# Canonical orthogonalisation and near-linear dependence

Conventions: atomic units; real, normalised, linearly independent basis; Euclidean vector norm, spectral matrix norm.

## General statement

Diagonalise the overlap matrix, $S=UsU^T$. Then $X=Us^{-1/2}$ gives $X^TSX=1$ and $\|X\|^2=1/s_{\min}$. With $c=Xc'$, the Roothaan equations $Fc=\varepsilon Sc$ become $X^TFXc'=\varepsilon c'$.

**Truncation.** Drop the columns of $X$ whose overlap eigenvalue lies below a threshold $\tau$, keeping enough for the occupied orbitals. The rest span a subspace, so every remaining trial determinant was available before. The global closed-shell minima obey

$$E_\tau\ge E_{\rm full}.$$

**Orbital energies.** Let $\varepsilon$ be nondegenerate, $c^TSc=1$, and $\delta F,\delta S$ the total, symmetric matrix errors. Vary $Fc=\varepsilon Sc$ and multiply by $c^T$; the $\delta c$ terms cancel. Since $\|c'\|=1$, $\|c\|^2\le1/s_{\min}$. To first order,

$$\delta\varepsilon=c^T(\delta F-\varepsilon\,\delta S)c,\qquad|\delta\varepsilon|\le\frac{\|\delta F\|+|\varepsilon|\,\|\delta S\|}{s_{\min}}.$$

**Repulsion integrals.** The matrix $G_{ij,kl}=(ij|kl)$, in charge-density notation, transforms as $G'=(X\otimes X)^TG(X\otimes X)$. At fixed $X$,

$$\|\delta G'\|\le\|\delta G\|/s_{\min}^2.$$

## Two Gaussians for H⁻

Take $Z=1$ and $g_i=(2a_i/\pi)^{3/4}e^{-a_ir^2}$, with even-tempered ratio $\beta=a_2/a_1=$ 1.5 and an assumed $a_1=$ 0.2. With $p=a_i+a_j$, $q=a_k+a_l$, the overlap, core and repulsion integrals are

$$S_{ij}=\left(\frac{2\sqrt{a_ia_j}}{p}\right)^{3/2},\qquad h_{ij}=S_{ij}\left(\frac{3a_ia_j}{p}-2Z\sqrt{\frac p\pi}\right),$$

$$(ij|kl)=2S_{ij}S_{kl}\sqrt{\frac{pq}{\pi(p+q)}}.$$

The eigenvectors of $S$ are $u_\pm=(1,\pm1)^T/\sqrt2$, with

$$s_\pm=1\pm\cosh^{-3/2}\left(\tfrac12\ln\beta\right).$$

Here $s_+=$ 1.97 and $s_-=$ 0.0302. As $\beta\to1$, $s_-\sim\frac3{16}\ln^2\beta$.

**Energy.** The doubly occupied orbital depends on one angle:

$$c=\frac{\cos\theta}{\sqrt{s_+}}u_++\frac{\sin\theta}{\sqrt{s_-}}u_-,$$

$$E(\theta)=2c^Thc+\sum_{ijkl}c_ic_jc_kc_l\,(ij|kl).$$

The threshold $\tau=$ 0.1 removes $u_-$ and forces $\theta=0$:

$$E_\tau=\frac1{s_+}\sum_{ij}h_{ij}+\frac1{4s_+^2}\sum_{ijkl}(ij|kl).$$

This gives $E_\tau=$ −0.2959 hartree. Minimising over $\theta$ gives $\theta=$ 0.141 rad and $E_{\rm full}=$ −0.3231 hartree, which is lower, as required.

**Orbital errors.** At the minimum, form

$$F_{ij}=h_{ij}+\sum_{kl}c_kc_l\,[2(ij|kl)-(ik|jl)].$$

The solutions of $Fc=\varepsilon Sc$ are the occupied orbital at $\theta$ and the virtual orbital at $\theta+\pi/2$; both orbital energies are positive here. Choose $\delta F=-\delta S=\eta\,u_-u_-^T$, each of norm $\eta>0$. To first order,

$$\delta\varepsilon_{\rm occ}=\frac{\eta(1+\varepsilon_{\rm occ})}{s_-}\sin^2\theta,\qquad\delta\varepsilon_{\rm virt}=\frac{\eta(1+\varepsilon_{\rm virt})}{s_-}\cos^2\theta.$$

Each shift is the general bound times the orbital's weight on the nearly dependent combination.

| Orbital | $\varepsilon$ (hartree) | $\delta\varepsilon/\eta$ | Bound$/\eta$ | Weight |
|---|---|---|---|---|
| occupied | 0.0870 | 0.708 | 36.1 | 0.0196 |
| virtual | 0.999 | 65.0 | 66.3 | 0.980 |

**Repulsion errors.** Choose $\delta(ij|kl)=\eta(-1)^{i+j+k+l}$, so $\|\delta G\|=4\eta$. In the transformed integral over the $u_-$ function, all 16 terms add:

$$\delta(--|--)=\frac{16\eta}{(2s_-)^2}=\frac{\|\delta G\|}{s_-^2}.$$

The general bound is attained. An assumed $\eta=$ 10⁻⁶ hartree becomes 0.00440 hartree.

**Trade-off.** With the retained columns of $X$ held fixed, $s_+$ replaces $s_-$ in both bounds. Truncation lowers the orbital-energy factor from 33.2 to 0.508 and the repulsion factor from 1100 to 0.258. It raises the model's energy by 0.0272 hartree.

The ratio $\beta$ alone fixes these four factors, which are plotted against it on a logarithmic scale. As $\beta\to1$, the full-basis factors $1/s_-$ and $1/s_-^2$ diverge as $(\ln\beta)^{-2}$ and $(\ln\beta)^{-4}$, while the truncated ones stay below 1 and tend to $1/2$ and $1/4$. The threshold $\tau=$ 0.1 removes $u_-$ only to the left of the marked line, $\beta<$ 2.13, so the factors actually met never exceed $1/\tau$ and $1/\tau^2$.

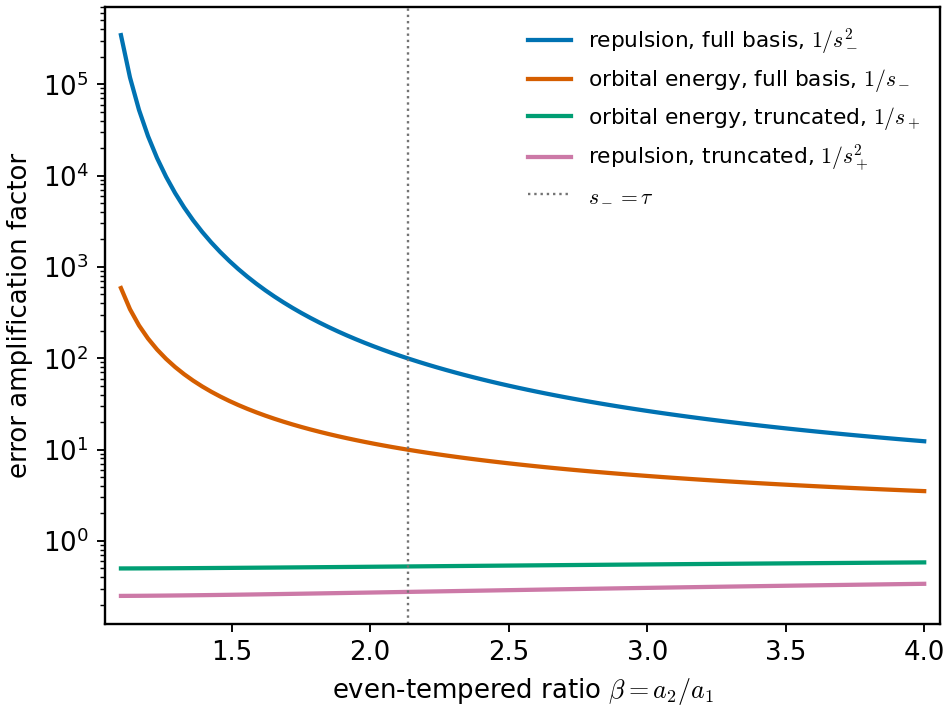

